# Why does the Dyson–Maleev representation work, and why does the spin-wave stiffness fall as $T^{5/2}$?

## Question

I am studying the Heisenberg ferromagnet with Holstein–Primakoff bosons, whose square roots expand into an infinite series of interactions. The Dyson–Maleev representation has no square roots, but its $S^+$ is not the adjoint of its $S^-$. How can it describe the same spins?

And how does it lead to a temperature-dependent magnon energy? I would expect the stiffness $D$ to follow the magnetisation and drop as $T^{3/2}$, yet the result is supposed to be $T^{5/2}$. Could someone go through all the steps, with numbers for EuO?

## Answer

On the physical states the two representations differ by a rescaling of the basis vectors, which leaves the spectrum unchanged. The rescaled Hamiltonian ends at fourth order in the bosons. Its Hartree–Fock solution ties the stiffness to the correlation between neighbouring spins, and the $T^{3/2}$ term cancels from that correlation.

### 1. Premises and conventions

Spins of length $S$ occupy the $N$ sites $\mathbf R_i$ of a cubic Bravais lattice with periodic boundary conditions. The conventional cube has edge $a$ and contains $p$ sites. Each site has $z$ nearest neighbours, at vectors $\boldsymbol\delta$ of length $d$.

| Lattice | $p$ | $z$ | $d^2$ |
|---|---|---|---|
| simple cubic | 1 | 6 | $a^2$ |
| body-centred cubic | 2 | 8 | $3a^2/4$ |
| face-centred cubic | 4 | 12 | $a^2/2$ |

In all three cases $zd^2=6a^2$. Spin operators are dimensionless, $S^\pm=S^x\pm iS^y$, and magnon energies are written $\varepsilon_{\mathbf k}=\hbar\omega_{\mathbf k}$. There are three premises.

**Premise 1.** The Hamiltonian is

$$H=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j ,\qquad J>0, \tag{1}$$

with each nearest-neighbour bond counted once, and with $J$ and $a$ independent of temperature.

**Premise 2.** The thermal state is approximated by a product of independent thermal oscillator states, one for each wave vector, in the whole boson Fock space. The occupations are chosen to make the free energy stationary. This is the meaning of "Hartree–Fock" here.

**Premise 3.** The occupations have the cubic symmetry of the lattice, and we follow the solution that joins the fully polarised state at $T=0$. An infinitesimal field selects the direction of polarisation and is removed after the limit $N\to\infty$.

Sections 2 to 5 use premise 1 alone.

### 2. From Holstein–Primakoff to Dyson–Maleev

Consider one site. Label the state with $S^z=S-n$ by $|n\rangle$, where $n=0,1,\dots,2S$. The angular-momentum matrix elements are

$$\langle n+1|S^-|n\rangle=\langle n|S^+|n+1\rangle=\sqrt{(n+1)(2S-n)}. \tag{2}$$

Identify $|n\rangle$ with the number states of a boson, with $[b,b^\dagger]=1$ and $\hat n=b^\dagger b$. Since $b^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$, equation (2) is reproduced by the Holstein–Primakoff operators

$$S^-_{\rm HP}=b^\dagger\sqrt{2S-\hat n},\qquad S^+_{\rm HP}=\sqrt{2S-\hat n}\;b,\qquad S^z=S-\hat n .$$

Now transform each operator as $O\to WOW^{-1}$, where $W|n\rangle=w_n|n\rangle$ with $w_n>0$. The diagonal operator $S^z$ is unchanged. The element of $S^-$ in (2) is multiplied by $w_{n+1}/w_n$, and that of $S^+$ by the reciprocal. To remove the square root from $S^-$, choose

$$\frac{w_{n+1}}{w_n}=\sqrt{\frac{2S}{2S-n}},\qquad\text{so that}\qquad w_n=\sqrt{\frac{(2S)^n\,(2S-n)!}{(2S)!}} . \tag{3}$$

Every $w_n$ with $0\le n\le 2S$ is finite and nonzero, so $W$ is invertible on the spin space. The new matrix elements are

$$\langle n+1|S^-|n\rangle=\sqrt{2S}\,\sqrt{n+1},\qquad \langle n|S^+|n+1\rangle=\sqrt{2S}\left(1-\frac{n}{2S}\right)\sqrt{n+1}.$$

They are the matrix elements of the **Dyson–Maleev operators**

$$S^-=\sqrt{2S}\;b^\dagger,\qquad S^+=\sqrt{2S}\left(1-\frac{\hat n}{2S}\right)b,\qquad S^z=S-\hat n . \tag{4}$$

The two square roots have been collected in $S^+$, where their product is a polynomial. For $S\ge1$ we have $w_2>1$, so $W$ is not unitary. A similarity transformation preserves commutators and eigenvalues but need not preserve adjoints, which is how $S^+$ can differ from $(S^-)^\dagger$.

The operators (4) obey the spin algebra on the entire Fock space. For any $n\ge0$,

$$[S^+,S^-]\,|n\rangle=\big[(2S-n)(n+1)-(2S-n+1)\,n\big]|n\rangle=2(S-n)|n\rangle ,$$

which is $2S^z|n\rangle$. The relations $[S^z,S^\pm]=\pm S^\pm$ hold because $S^\pm$ changes $n$ by $\mp1$.

### 3. The states with too many bosons

Fock space also contains states with $n>2S$, which correspond to no spin state. Let $P$ project onto the states with $n_i\le2S$ on every site, and let $Q=1-P$.

None of the operators (4) takes an unphysical state to a physical one. The operator $S^z$ keeps $n$ fixed and $S^-$ raises it. The operator $S^+$ lowers it, but its element from $n=2S+1$ to $n=2S$ contains the factor $1-2S/2S=0$. Hence $POQ=0$ for each of them, and for a product of two

$$POO'P=PO(P+Q)O'P=(POP)(PO'P).$$

Let $H_{\rm DM}$ be the result of inserting (4) into (1), and let $\mathcal W$ be the product of the $W$ of all sites. Then

$$PH_{\rm DM}Q=0,\qquad PH_{\rm DM}P=\mathcal W H\mathcal W^{-1}. \tag{5}$$

The operator $H_{\rm DM}$ conserves the total boson number. In each sector of fixed number it is a finite, block-triangular matrix, so its characteristic polynomial is the product of those of the physical and unphysical blocks. Every eigenvalue of the spin Hamiltonian is therefore an eigenvalue of $H_{\rm DM}$. By working in the whole Fock space, premise 2 drops the projector $P$ from thermal averages.

### 4. The Hamiltonian is quartic

For one bond,

$$\mathbf S_i\cdot\mathbf S_j=S_i^zS_j^z+\tfrac12\left(S_i^+S_j^-+S_i^-S_j^+\right).$$

Operators on different sites commute, so (4) gives

$$S_i^zS_j^z=S^2-S(\hat n_i+\hat n_j)+b_i^\dagger b_j^\dagger b_ib_j,$$

$$S_i^+S_j^-=2S\,b_j^\dagger b_i-b_i^\dagger b_j^\dagger b_ib_i ,$$

and $S_i^-S_j^+$ follows by exchanging $i$ and $j$. Collecting the quadratic and the quartic terms,

$$\mathbf S_i\cdot\mathbf S_j=S^2-S\,(b_i^\dagger-b_j^\dagger)(b_i-b_j)-\tfrac12\,b_i^\dagger b_j^\dagger\,(b_i-b_j)^2 . \tag{6}$$

There are $Nz/2$ bonds. Thus $H_{\rm DM}=E_0+H_2+H_4$, with $E_0=-NzJS^2/2$ and

$$H_2=JS\sum_{\langle ij\rangle}(b_i^\dagger-b_j^\dagger)(b_i-b_j),\qquad H_4=\frac J2\sum_{\langle ij\rangle}b_i^\dagger b_j^\dagger(b_i-b_j)^2 . \tag{7}$$

No expansion in $1/S$ was made in reaching (7). There are no terms with six or more boson operators, for any $S$.

### 5. Momentum space

Define

$$b_i=\frac1{\sqrt N}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf R_i}\,b_{\mathbf k},\qquad \gamma_{\mathbf k}=\frac1z\sum_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta},$$

with $\mathbf k$ in the first Brillouin zone. The neighbours come in pairs $\pm\boldsymbol\delta$, so $\gamma_{\mathbf k}$ is real and even, and $\gamma_{\mathbf 0}=1$.

Write each bond sum as $\frac12\sum_i\sum_{\boldsymbol\delta}$. A difference $b_i-b_j$ supplies a factor $1-e^{i\mathbf k\cdot\boldsymbol\delta}$, and $\sum_{\boldsymbol\delta}|1-e^{i\mathbf k\cdot\boldsymbol\delta}|^2=2z(1-\gamma_{\mathbf k})$. Therefore

$$H_2=\sum_{\mathbf k}\varepsilon_{\mathbf k}(0)\,b_{\mathbf k}^\dagger b_{\mathbf k},\qquad \varepsilon_{\mathbf k}(0)=zJS\,(1-\gamma_{\mathbf k}). \tag{8}$$

Since $H_4$ annihilates any state with fewer than two bosons, (8) is the excitation energy of a single magnon above the polarised state.

In $H_4$, abbreviate $\mathbf k_1,\dots,\mathbf k_4$ by $1,\dots,4$. The sum over $i$ enforces $\mathbf k_1+\mathbf k_2=\mathbf k_3+\mathbf k_4$ up to a reciprocal lattice vector, a restriction marked by a prime:

$$H_4=\frac{zJ}{4N}{\sum_{1234}}'\,V_{12;34}\;b_1^\dagger b_2^\dagger b_3b_4,$$

$$V_{12;34}=\frac1z\sum_{\boldsymbol\delta}e^{-i\mathbf k_2\cdot\boldsymbol\delta}\left(1-e^{i\mathbf k_3\cdot\boldsymbol\delta}\right)\left(1-e^{i\mathbf k_4\cdot\boldsymbol\delta}\right).$$

Multiplying out and using the restriction in the last term gives

$$V_{12;34}=\gamma_1+\gamma_2-\gamma_{2-3}-\gamma_{2-4}. \tag{9}$$

The vertex is symmetric under $3\leftrightarrow4$. It is also symmetric under $1\leftrightarrow2$, because $\gamma_{2-3}=\gamma_{1-4}$ and $\gamma_{2-4}=\gamma_{1-3}$. Its non-Hermitian character is contained in

$$V_{12;34}-V_{34;12}=\gamma_1+\gamma_2-\gamma_3-\gamma_4 .$$

This difference vanishes when the outgoing wave vectors are the same pair as the incoming ones. For those processes

$$V_{\mathbf{kq};\mathbf{kq}}=V_{\mathbf{kq};\mathbf{qk}}=-f_{\mathbf{kq}},\qquad f_{\mathbf{kq}}=1-\gamma_{\mathbf k}-\gamma_{\mathbf q}+\gamma_{\mathbf k-\mathbf q}. \tag{10}$$

### 6. Hartree–Fock theory

The trial state of premise 2 is Gaussian, with $\langle b_{\mathbf k}^\dagger b_{\mathbf q}\rangle=n_{\mathbf k}\delta_{\mathbf{kq}}$ and $\langle b_{\mathbf k}b_{\mathbf q}\rangle=0$. Wick's theorem then gives

$$\langle b_1^\dagger b_2^\dagger b_3b_4\rangle=n_1n_2\,(\delta_{13}\delta_{24}+\delta_{14}\delta_{23}).$$

The two terms are the direct and exchange contractions. By (10) they contribute equally, and the mean energy is real:

$$E=E_0+\sum_{\mathbf k}\varepsilon_{\mathbf k}(0)\,n_{\mathbf k}-\frac{zJ}{2N}\sum_{\mathbf k,\mathbf q}f_{\mathbf{kq}}\,n_{\mathbf k}n_{\mathbf q}. \tag{11}$$

The entropy of independent bosonic modes is

$$\mathcal S=k_B\sum_{\mathbf k}\big[(1+n_{\mathbf k})\ln(1+n_{\mathbf k})-n_{\mathbf k}\ln n_{\mathbf k}\big].$$

Stationarity of $E-T\mathcal S$ requires $\partial E/\partial n_{\mathbf k}=k_BT\ln(1+1/n_{\mathbf k})$. Solving for the occupation gives the Bose distribution

$$n_{\mathbf k}=\frac1{e^{\varepsilon_{\mathbf k}(T)/k_BT}-1}, \tag{12}$$

in which

$$\varepsilon_{\mathbf k}(T)\equiv\frac{\partial E}{\partial n_{\mathbf k}}=\varepsilon_{\mathbf k}(0)-\frac{zJ}{N}\sum_{\mathbf q}f_{\mathbf{kq}}\,n_{\mathbf q}. \tag{13}$$

The factor $\frac12$ in (11) has gone because $f_{\mathbf{kq}}$ is symmetric and each occupation appears in both slots. The energy (13) is the cost of adding one magnon to the thermal gas at fixed occupations of the other modes. Since $f_{\mathbf{0q}}=0$ for every $\mathbf q$, the interaction opens no gap at $\mathbf k=\mathbf 0$.

### 7. Cubic symmetry factorises the correction

Consider the correlation along one bond,

$$g_{\boldsymbol\delta}=\frac1N\sum_{\mathbf q}e^{-i\mathbf q\cdot\boldsymbol\delta}\,n_{\mathbf q}.$$

The cubic point group carries any nearest-neighbour vector into any other, and by premise 3 it leaves $n_{\mathbf q}$ unchanged. All the $g_{\boldsymbol\delta}$ are therefore equal, and each equals their average over $\boldsymbol\delta$, which is $g=N^{-1}\sum_{\mathbf q}\gamma_{\mathbf q}n_{\mathbf q}$. It follows that

$$\frac1N\sum_{\mathbf q}\gamma_{\mathbf k-\mathbf q}\,n_{\mathbf q}=\frac1z\sum_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta}g_{\boldsymbol\delta}=\gamma_{\mathbf k}\,\frac1N\sum_{\mathbf q}\gamma_{\mathbf q}n_{\mathbf q}.$$

Inside the sum in (13) we may thus replace $f_{\mathbf{kq}}$ by $(1-\gamma_{\mathbf k})(1-\gamma_{\mathbf q})$. Taking out the factor $zJS(1-\gamma_{\mathbf k})$ leaves

$$\boxed{\;\omega_{\mathbf k}(T)=\omega_{\mathbf k}(0)\left[1-\frac1{NS}\sum_{\mathbf q}(1-\gamma_{\mathbf q})\,n_{\mathbf q}\right]\;} \tag{14}$$

Call the bracket $r(T)$. It does not depend on $\mathbf k$, so the whole band shrinks by one factor. The occupations (12) then have cubic symmetry, consistently with premise 3.

Define the stiffness by $\varepsilon_{\mathbf k}\to Dk^2$ as $k\to0$. Cubic symmetry gives $\sum_{\boldsymbol\delta}(\mathbf k\cdot\boldsymbol\delta)^2=zd^2k^2/3$, so

$$1-\gamma_{\mathbf k}\to\frac{d^2k^2}{6}=\frac{a^2k^2}{z}.$$

On all three lattices, therefore,

$$D(0)=JSa^2,\qquad D(T)=r(T)\,D(0). \tag{15}$$

To obtain a closed equation for $r$, write $x_{\mathbf q}=1-\gamma_{\mathbf q}$. For $N\to\infty$ the sum $N^{-1}\sum_{\mathbf q}$ becomes the zone average $(a^3/p)\int d^3q/(2\pi)^3$, denoted by an overline. Equations (12) and (14) become

$$r=1-\frac{\Phi(\theta)}S,\qquad \Phi(\theta)=\overline{\left(\frac{x_{\mathbf q}}{e^{x_{\mathbf q}/\theta}-1}\right)},\qquad \theta=\frac{k_BT}{r\,zJS}. \tag{16}$$

### 8. The low-temperature law

Expand the Bose factor as the geometric series $\sum_{m\ge1}e^{-mx_{\mathbf q}/\theta}$. The terms are positive, so they may be integrated one at a time:

$$\Phi(\theta)=-\sum_{m=1}^\infty G'(m/\theta),\qquad G(\lambda)=\overline{e^{-\lambda x_{\mathbf q}}}. \tag{17}$$

Low temperature means large $\lambda$, where Laplace's method applies. A zero of $x_{\mathbf q}$ requires $e^{i\mathbf q\cdot\boldsymbol\delta}=1$ for every neighbour. The vectors $\boldsymbol\delta$ generate the lattice, so $\mathbf q=\mathbf 0$ is the single zero in the zone. Around it,

$$x_{\mathbf q}=\frac{d^2q^2}6-\frac1{24z}\sum_{\boldsymbol\delta}(\mathbf q\cdot\boldsymbol\delta)^4+O(q^6).$$

The quadratic term gives the Gaussian integral

$$\frac{a^3}{p}\int\frac{d^3q}{(2\pi)^3}\,e^{-\lambda a^2q^2/z}=\frac1p\left(\frac z{4\pi\lambda}\right)^{3/2}.$$

The quartic term is kept to first order. The Gaussian weight is isotropic, so $(\mathbf q\cdot\boldsymbol\delta)^4$ may be replaced by its angular mean $q^4d^4/5$. The normalised Gaussian mean of $q^4$ is $\frac{15}4(6/\lambda d^2)^2$. The relative correction is then

$$\lambda\cdot\frac{d^4}{24\cdot5}\cdot\frac{15}4\left(\frac6{\lambda d^2}\right)^2=\frac9{8\lambda},$$

and so

$$G(\lambda)=\frac1p\left(\frac z{4\pi\lambda}\right)^{3/2}\left[1+\frac9{8\lambda}+O(\lambda^{-2})\right]. \tag{18}$$

The derivative $-G'$ is a Laplace integral of the same kind, and its expansion is the termwise derivative of (18):

$$-G'(\lambda)=\frac3{2p}\left(\frac z{4\pi}\right)^{3/2}\left[\lambda^{-5/2}+\frac{15}8\lambda^{-7/2}+O(\lambda^{-9/2})\right].$$

Putting $\lambda=m/\theta$ and summing over $m$ produces Riemann zeta functions. With the reduced temperature

$$\tau=\frac{k_BT}{4\pi JS},\qquad\text{so that}\qquad\theta=\frac{4\pi\tau}{zr},$$

the result is

$$\Phi=\frac{6\pi}{pz}\left[\zeta(\tfrac52)\left(\frac\tau r\right)^{5/2}+\frac{15\pi}{2z}\,\zeta(\tfrac72)\left(\frac\tau r\right)^{7/2}+O(\tau^{9/2})\right].$$

For small $\tau$, the map $r\mapsto1-\Phi/S$ sends the interval $\frac12\le r\le1$ into itself with a slope of order $\tau^{5/2}$. It has one fixed point there, which iteration finds and which is the branch required by premise 3. On this branch $1-r=O(\tau^{5/2})$, so setting $r=1$ inside $\Phi$ makes an error of order $\tau^5$. Hence

$$\boxed{\;\frac{D(0)-D(T)}{D(0)}=\frac{6\pi}{pzS}\left[\zeta(\tfrac52)\,\tau^{5/2}+\frac{15\pi}{2z}\,\zeta(\tfrac72)\,\tau^{7/2}+O(\tau^{9/2})\right]\;} \tag{19}$$

This is the $T^{5/2}$ law. It holds under premises 1 to 3 as $\tau\to0$, and its coefficients are those of the Hartree–Fock approximation.

### 9. Why the stiffness does not follow the magnetisation

The spin polarisation per site is $\langle S^z\rangle=S-\nu$, where $\nu=\overline{n_{\mathbf q}}$. The same geometric series and (18) give

$$\nu=\sum_{m=1}^\infty G(m/\theta)=\frac{\zeta(\frac32)}p\,\tau^{3/2}+O(\tau^{5/2}), \tag{20}$$

which is Bloch's law. The stiffness instead involves $\Phi=\nu-g$, in which each magnon is weighted by $1-\gamma_{\mathbf q}$. For thermal magnons this weight is of order $\theta$, which supplies the extra power of $T$. The $T^{3/2}$ terms of $\nu$ and $g$ cancel.

The combination $\nu-g$ measures the alignment of neighbours. With the factorised $f_{\mathbf{kq}}$, the energy (11) becomes

$$E=-\frac{NzJ}2\left(S^2-2S\Phi+\Phi^2\right)=-\frac{NzJ}2\,S^2r^2 .$$

By (1), this equals $-J\langle\mathbf S_i\cdot\mathbf S_j\rangle$ times the number of bonds. Within the approximation, therefore,

$$\frac{D(T)}{D(0)}=\frac{\sqrt{\langle\mathbf S_i\cdot\mathbf S_j\rangle}}S .$$

A magnon lowers the total $S^z$ by one whatever its wavelength, but its effect on the alignment of neighbours, and thus on $D$, vanishes as $q^2$ at long wavelength.

The number $\nu$ also fixes the weight that the trial state gives to the unphysical states of section 3. On one site, Wick's theorem gives $\langle b^{\dagger m}b^m\rangle=m!\,\nu^m$. These are the factorial moments of the geometric distribution $\nu^n/(1+\nu)^{n+1}$, and summing its tail gives

$$\operatorname{Prob}(n>2S)=\left(\frac\nu{1+\nu}\right)^{2S+1}. \tag{21}$$

### 10. Numbers for a model of EuO

The compiled values for EuO are a rock-salt lattice constant of 5.144 Å (Söllinger 2010) and a Curie temperature of 69.3 K (arXiv:1003.2039). In the rock-salt structure the Eu sites form a face-centred cubic lattice, so $p=4$, $z=12$ and

$$\gamma_{\mathbf q}=\tfrac13\left(c_xc_y+c_yc_z+c_zc_x\right),\qquad c_\alpha=\cos(q_\alpha a/2).$$

I assume a spin $S=7/2$ on each Eu site, coupled according to (1). I also assume that $J$ is fixed by equating the Weiss mean-field ordering temperature, $zJS(S+1)/3k_B$, to the compiled Curie temperature. The results below rest on these assumptions and belong to the model.

The calibration gives $J/k_B$ = 1.10 K, and (15) gives $D(0)$ = 8.779 meV Å². The temperature unit in $\tau$ is $4\pi JS/k_B$ = 48.4 K. Equation (19) becomes

$$1-\frac{D(T)}{D(0)}=\frac{\pi}{28}\left[\zeta(\tfrac52)\,\tau^{5/2}+\frac{5\pi}8\,\zeta(\tfrac72)\,\tau^{7/2}+O(\tau^{9/2})\right].$$

Its first term can be written $(T/T_0)^{5/2}$, with $T_0$ = 103 K. The table compares the loss of stiffness, $1-D(T)/D(0)$, from this expansion with the solution of (16), obtained numerically with the average taken over the whole zone.

| $T$ (K) | Loss, first term (%) | Loss, two terms (%) | Loss from (16) (%) | $D(T)$ from (16) (meV Å²) |
|---|---|---|---|---|
| 2.5 | 0.00914 | 0.00991 | 0.0100 | 8.778 |
| 5 | 0.0517 | 0.0605 | 0.0648 | 8.773 |
| 10 | 0.292 | 0.392 | 0.528 | 8.732 |
| 20 | 1.65 | 2.78 | 3.77 | 8.448 |

The $T^{5/2}$ term supplies 91% of the self-consistent loss at 2.5 K and 44% at 20 K. At the latter temperature, averaging over the whole zone with $r=1$ inside $\Phi$ gives a loss of 3.45%. Most of the difference from the $T^{5/2}$ term therefore comes from the non-parabolic shape of the band, and the rest from self-consistency.

At 20 K the zone average of the self-consistent occupations is $\nu$ = 0.274, for which (21) gives an unphysical weight of 4.6 × 10⁻⁶ per site. At that temperature the model has lost 7.83% of its magnetisation and 3.77% of its stiffness.

The plot below shows the relative losses for this model, with $S=7/2$ and $J/k_B$ = 1.10 K, on logarithmic axes, where the leading terms for the magnetisation and the stiffness are straight lines of slopes $3/2$ and $5/2$. The points are the self-consistent stiffness losses from the table, which approach the $T^{5/2}$ line on cooling and lie above even the two-term expansion at the higher temperatures. Bloch's term also falls short there, giving a magnetisation loss of 4.96% at 20 K against the self-consistent 7.83%.

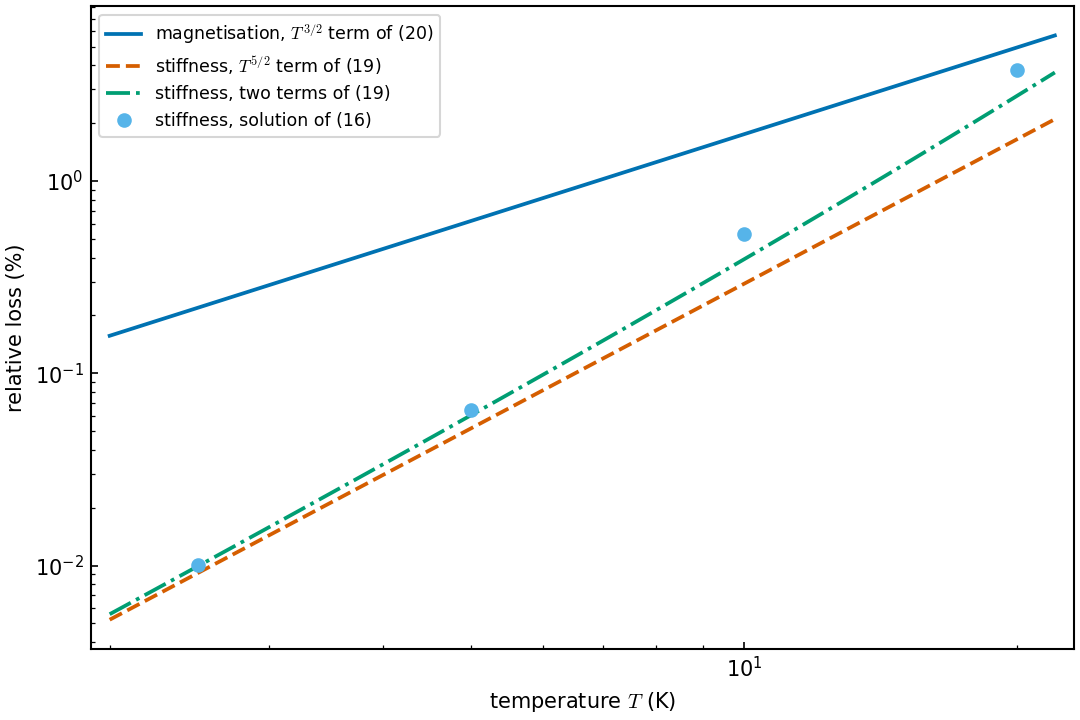

